# Conversion of HCl to GaCl over liquid gallium: hydrogen carrier and inert carrier

A carrier gas containing a little HCl passes over liquid gallium and leaves with GaCl, H₂ and unreacted HCl in it:

$$\mathrm{Ga(l)}+\mathrm{HCl(g)}\rightleftharpoons \mathrm{GaCl(g)}+\tfrac12\,\mathrm{H_2(g)}$$

The goal is the equilibrium conversion $x$, the fraction of the fed HCl that has become GaCl. Two feeds are treated: one with a large excess of hydrogen, and one that enters free of hydrogen. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

1. The gas leaves the boat at equilibrium with the liquid, at temperature $T$ and total pressure $P$.
2. The gases are ideal. The liquid is pure gallium, present in excess, so its activity is 1. The effect of pressure on its chemical potential is left out.
3. The reaction above is the only one. Chlorine is therefore present as HCl or GaCl alone, the inert carrier does not react, and no gas dissolves in the metal. Gallium vapour is left out.
4. Every pressure written with a small letter is divided by the standard pressure $P^\circ=1$ bar. Thus $p_i=P_i/P^\circ$ is a pure number, equal to the partial pressure in bar.

The feed contains, per mole of HCl, $r$ moles of H₂ and $c$ moles of inert gas. Its HCl mole fraction, HCl pressure and hydrogen pressure are

$$y_0=\frac{1}{1+r+c},\qquad p_0=y_0\,p,\qquad h=r\,y_0\,p,$$

where $p=P/P^\circ$. A hydrogen-free feed has $h=0$.

## 2. Count the atoms

**Predict.** One mole of HCl enters and a fraction $x$ reacts. How many moles of each gas leave, and does the total change?

Each mole of HCl that reacts gives one mole of GaCl and half a mole of H₂. The outgoing amounts are

| Species | Moles per mole of HCl fed |
|---|---|
| HCl | $1-x$ |
| GaCl | $x$ |
| H₂ | $r+x/2$ |
| Inert gas | $c$ |

The total is $1+r+c+x/2$, so it grows by $x/2$. Relative to the feed it has grown by the factor

$$D=\frac{1+r+c+x/2}{1+r+c}=1+\frac{x\,y_0}{2}.$$

At fixed total pressure, a partial pressure is the mole fraction times $p$. Hence

$$p_{\mathrm{HCl}}=\frac{(1-x)p_0}{D},\qquad p_{\mathrm{GaCl}}=\frac{x\,p_0}{D},\qquad p_{\mathrm{H_2}}=\frac{h+x\,p_0/2}{D}.\tag{1}$$

## 3. From the Gibbs energy to the equilibrium law

At fixed $T$ and $P$ the equilibrium state minimises the Gibbs energy $G$, and $dG=\sum_i\mu_i\,dn_i$. Raising the conversion by $dx$ changes the amounts, per mole of HCl fed, by $-dx$ for HCl, $+dx$ for GaCl, $+dx/2$ for H₂ and $-dx$ for Ga. Therefore

$$\frac{dG}{dx}=\mu_{\mathrm{GaCl}}+\tfrac12\mu_{\mathrm{H_2}}-\mu_{\mathrm{HCl}}-\mu_{\mathrm{Ga}}.$$

For an ideal gas $\mu_i=\mu_i^\circ+RT\ln p_i$, and for the liquid $\mu_{\mathrm{Ga}}=\mu_{\mathrm{Ga}}^\circ$. Collect the standard terms in

$$\Delta G^\circ=\mu^\circ_{\mathrm{GaCl}}+\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{HCl}}-\mu^\circ_{\mathrm{Ga}},\qquad K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right).$$

The slope becomes

$$\frac{dG}{dx}=RT\ln\frac{Q}{K},\qquad Q=\frac{p_{\mathrm{GaCl}}\sqrt{p_{\mathrm{H_2}}}}{p_{\mathrm{HCl}}}.\tag{2}$$

**Predict.** Insert the pressures (1) into $Q$. Which factors cancel?

The factors $p_0$ and $D$ cancel between GaCl and HCl. They survive under the square root of the hydrogen pressure:

$$Q(x)=\frac{x}{1-x}\sqrt{\frac{h+x\,p_0/2}{1+x\,y_0/2}}.\tag{3}$$

The condition $Q(x)=K$ makes $G$ stationary. To show that it gives one minimum, look at how $Q$ varies. The factor $x/(1-x)$ increases with $x$. The derivative of the fraction under the root has the sign of

$$\frac{p_0}{2}-\frac{h\,y_0}{2}=\frac{y_0}{2}(p-h)>0,$$

because the hydrogen pressure of the feed is below the total pressure. So $Q$ rises steadily from 0 at $x=0$ without bound as $x\to1$, and it equals $K$ once. By (2), $G$ falls before that point and rises after it. The solution is the minimum.

## 4. Use the dilution

Now let the HCl be dilute, $y_0\ll1$. Since $1\le D\le 1+y_0/2$, replace $D$ by 1:

$$\boxed{\;K=\frac{x}{1-x}\sqrt{h+\frac{x\,p_0}{2}}\;}\tag{4}$$

**Predict.** Does this replacement make the calculated conversion too high or too low?

Call the right side of (4) $\varphi(x)$; it increases with $x$. The full condition is $\varphi(x_f)=K\sqrt D$, where $x_f$ is the conversion with $D$ kept. Since $K\sqrt D\ge K$, it follows that $x_f\ge x$: the dilute formula gives a conversion that is slightly too low.

The size of the shift follows from the unconverted fractions. Solving the two conditions for them gives

$$1-x=\frac{x}{K}\sqrt{h+\frac{xp_0}{2}},\qquad 1-x_f=\frac{x_f}{K\sqrt D}\sqrt{h+\frac{x_fp_0}{2}}\ \ge\ \frac{1-x}{\sqrt D}.$$

With $1/\sqrt{1+u}\ge1-u/2$ and $D\le1+y_0/2$,

$$(1-x)\left(1-\frac{y_0}{4}\right)\le 1-x_f\le 1-x.\tag{5}$$

The unconverted fraction is thus overestimated, and the true value lies below it by at most the relative amount $y_0/4$. This holds for both carriers.

## 5. Excess hydrogen

**Predict.** The feed brings far more hydrogen than the reaction can make. Which term under the root in (4) can go?

The reaction adds at most $p_0/2$ to the hydrogen pressure. If $h\gg p_0/2$, then $p_{\mathrm{H_2}}\approx h$, and (4) is linear in $x$:

$$K(1-x)=x\sqrt{h}\quad\Longrightarrow\quad \boxed{\;x=\frac{K}{K+\sqrt{p_{\mathrm{H_2}}}}\;}\tag{6}$$

The dropped term can be bounded. Equation (4) rearranges, without approximation, to

$$x=\frac{K}{K+\sqrt{h+x\,p_0/2}},$$

and since $0<x<1$,

$$\frac{K}{K+\sqrt{h+p_0/2}}<x<\frac{K}{K+\sqrt{h}}.\tag{7}$$

The two sides approach each other as $p_0/(2h)\to0$, which confirms (6) under its premise.

The HCl pressure $p_0$ has disappeared from (6). The equilibrium law gives the ratio of GaCl to HCl as $K/\sqrt{p_{\mathrm{H_2}}}$, and in excess hydrogen $p_{\mathrm{H_2}}\approx h$ does not depend on the conversion.

## 6. Hydrogen-free feed

**Predict.** Someone sets $p_{\mathrm{H_2}}=0$ in (6) and reports complete conversion. What went wrong?

Equation (6) was derived for $h\gg p_0/2$, and $h=0$ violates that premise. The reaction makes its own hydrogen, at the pressure $x\,p_0/2$. This product opposes further conversion. With $h=0$, equation (4) reads

$$K=\frac{x}{1-x}\sqrt{\frac{x\,p_0}{2}}.\tag{8}$$

Multiply by $1-x$ and square:

$$\boxed{\;\frac{p_0}{2}\,x^3=K^2(1-x)^2,\qquad 0<x<1\;}\tag{9}$$

The interval is part of the result. Inside it both sides of the unsquared equation are positive, so squaring adds no solution there. Outside it squaring can add some, as the next section shows.

## 7. Solve the cubic

All parameters combine into one number,

$$\varepsilon=\frac{1}{K}\sqrt{\frac{p_0}{2}},$$

and (8) becomes

$$1-x=\varepsilon\,x^{3/2}.\tag{10}$$

**Predict.** Find a substitution that removes the fractional power and the quadratic term.

Set $x=1/w^2$ with $w>1$. Then $1-1/w^2=\varepsilon/w^3$, and multiplying by $w^3$ gives

$$w^3-w=\varepsilon.\tag{11}$$

For $w>1$ the left side rises from 0 without bound, so there is one solution. Try $w=\dfrac{2}{\sqrt3}\cos\theta$:

$$w^3-w=\frac{2}{3\sqrt3}\left(4\cos^3\theta-3\cos\theta\right)=\frac{2}{3\sqrt3}\cos3\theta.$$

Equation (11) then requires $\cos3\theta=3\sqrt3\,\varepsilon/2$. For $\varepsilon\le 2/(3\sqrt3)$ take $\theta=\frac13\arccos(3\sqrt3\,\varepsilon/2)$. This angle lies between 0 and $\pi/6$, so $\cos\theta\ge\sqrt3/2$ and $w\ge1$, the required branch. Hence

$$\boxed{\;x=\frac{3}{4\cos^2\!\left[\frac13\arccos\!\left(\frac{3\sqrt3}{2}\,\varepsilon\right)\right]}\;}\qquad \varepsilon\le\frac{2}{3\sqrt3}.\tag{12}$$

For larger $\varepsilon$ the same steps with $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ replace $\cos$ and $\arccos$ by $\cosh$ and $\operatorname{arcosh}$.

**Predict.** Does the squared equation (9) have a root just above $x=1$?

For $x>1$ the square root of (9) is $x-1=\varepsilon x^{3/2}$, or $w-w^3=\varepsilon$ with $0<w<1$. The left side vanishes at both ends of this interval and has its maximum $2/(3\sqrt3)$ at $w=1/\sqrt3$. For $0<\varepsilon<2/(3\sqrt3)$ there are therefore two such roots, and as $\varepsilon\to0$ one of them approaches $x=1$ from above. It would mean a negative HCl pressure. A numerical search must be confined to $0<x<1$.

## 8. Read the result without a calculator

**Predict.** For small $\varepsilon$, what is the unconverted fraction to leading order?

Since $x<1$, equation (10) gives $1-x<\varepsilon$. For $\varepsilon<1$ this means $x>1-\varepsilon$, and putting that back into (10) gives a lower bound:

$$\varepsilon(1-\varepsilon)^{3/2}<1-x<\varepsilon.\tag{13}$$

As $\varepsilon\to0$ the bounds close on

$$1-x\simeq\varepsilon=\frac{1}{K}\sqrt{\frac{p_0}{2}}.\tag{14}$$

In the opposite limit, $\varepsilon\to\infty$, equation (10) gives $x^{3/2}<1/\varepsilon\to0$. Then $1-x\to1$, and $x\simeq\varepsilon^{-2/3}$.

**Predict.** The HCl pressure of the feed is made four times larger, with $K$ unchanged. What happens to the unconverted fraction in each carrier?

- In excess hydrogen, (6) does not contain $p_0$. The fraction stays the same while $h$ is held fixed and remains in excess.
- In the inert carrier, $\varepsilon$ doubles. By (14) the unconverted fraction doubles to leading order in $\varepsilon$.

**Predict.** At the same $p_0$ and $K$, which carrier gives the higher conversion?

At fixed $x$ the right side of (4) increases with $h$. It also increases with $x$ at fixed $h$. To keep it equal to $K$ when $h$ is raised, $x$ must fall. Any hydrogen added to the feed therefore lowers the equilibrium conversion, and the hydrogen-free feed gives the higher one.

## 9. Numerical illustration: a gallium boat under nitrogen

The boat is at 850 °C, and the feed is 0.01 bar of HCl in N₂. The total pressure is assumed to be 1 bar. The standard reaction Gibbs energy at this temperature is an assumed model parameter, $\Delta G^\circ=$ −45 kJ/mol. The conversions below are therefore those of the model.

**Step 1: equilibrium constant.** With $T=$ 1123.15 K,

$$K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),$$

which gives $K=$ 124.

**Step 2: the combined parameter.** From $\varepsilon=\sqrt{p_0/2}/K$ one finds $\varepsilon=$ 5.71 × 10⁻⁴. This is below $2/(3\sqrt3)$, so the cosine form (12) applies.

**Predict.** Use (14) to estimate the percentage of HCl left unconverted before reading on.

**Step 3: conversion.** The estimate is 0.0571 %. Equation (12) gives a conversion of 99.943 %, with 0.0571 % of the HCl unconverted.

**Step 4: outgoing gas.** In the dilute approximation the partial pressures are

| Gas | Expression | Partial pressure (Pa) |
|---|---|---|
| GaCl | $x\,p_0P^\circ$ | 999.4 |
| H₂ | $x\,p_0P^\circ/2$ | 499.7 |
| HCl | $(1-x)\,p_0P^\circ$ | 0.571 |

**Step 5: check the dilution.** Keeping the factor $D$ lowers the unconverted fraction by 0.249 % of its value. The bound (5) allows at most 0.250 %.

**Step 6: change the carrier.** Replace all the nitrogen by hydrogen at the same total pressure, so that $h=$ 0.990. Equation (6) gives a conversion of 99.203 %, with 0.797 % of the HCl unconverted. In this model the hydrogen carrier leaves 14.0 times as much HCl unconverted as the nitrogen carrier does.

How much hydrogen must the feed contain before the excess-hydrogen formula (6) can be used? The plot shows the unconverted HCl from (4) and from (6) against $h$, with the HCl pressure held at 0.01 bar and $K$ at 124. Well below $h=p_0/2$ the curve from (4) levels off at the hydrogen-free value while (6) keeps falling, and well above it the two curves merge.

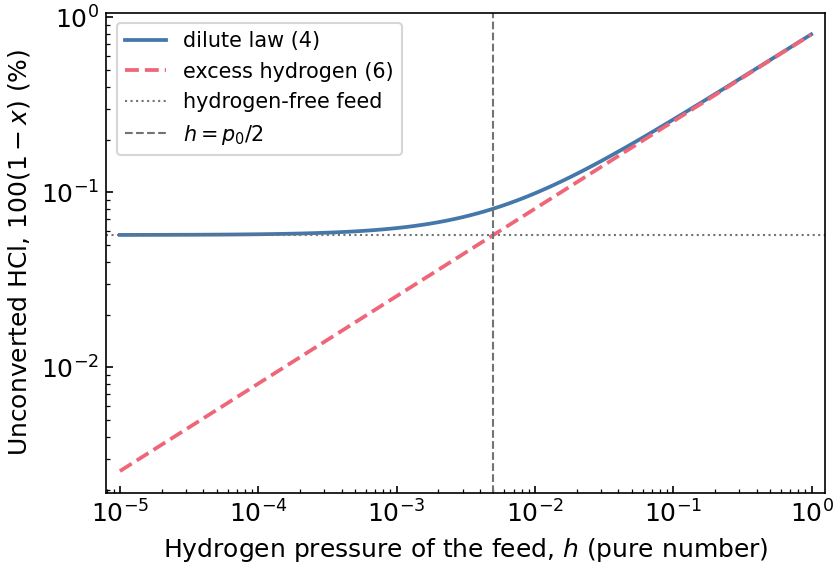

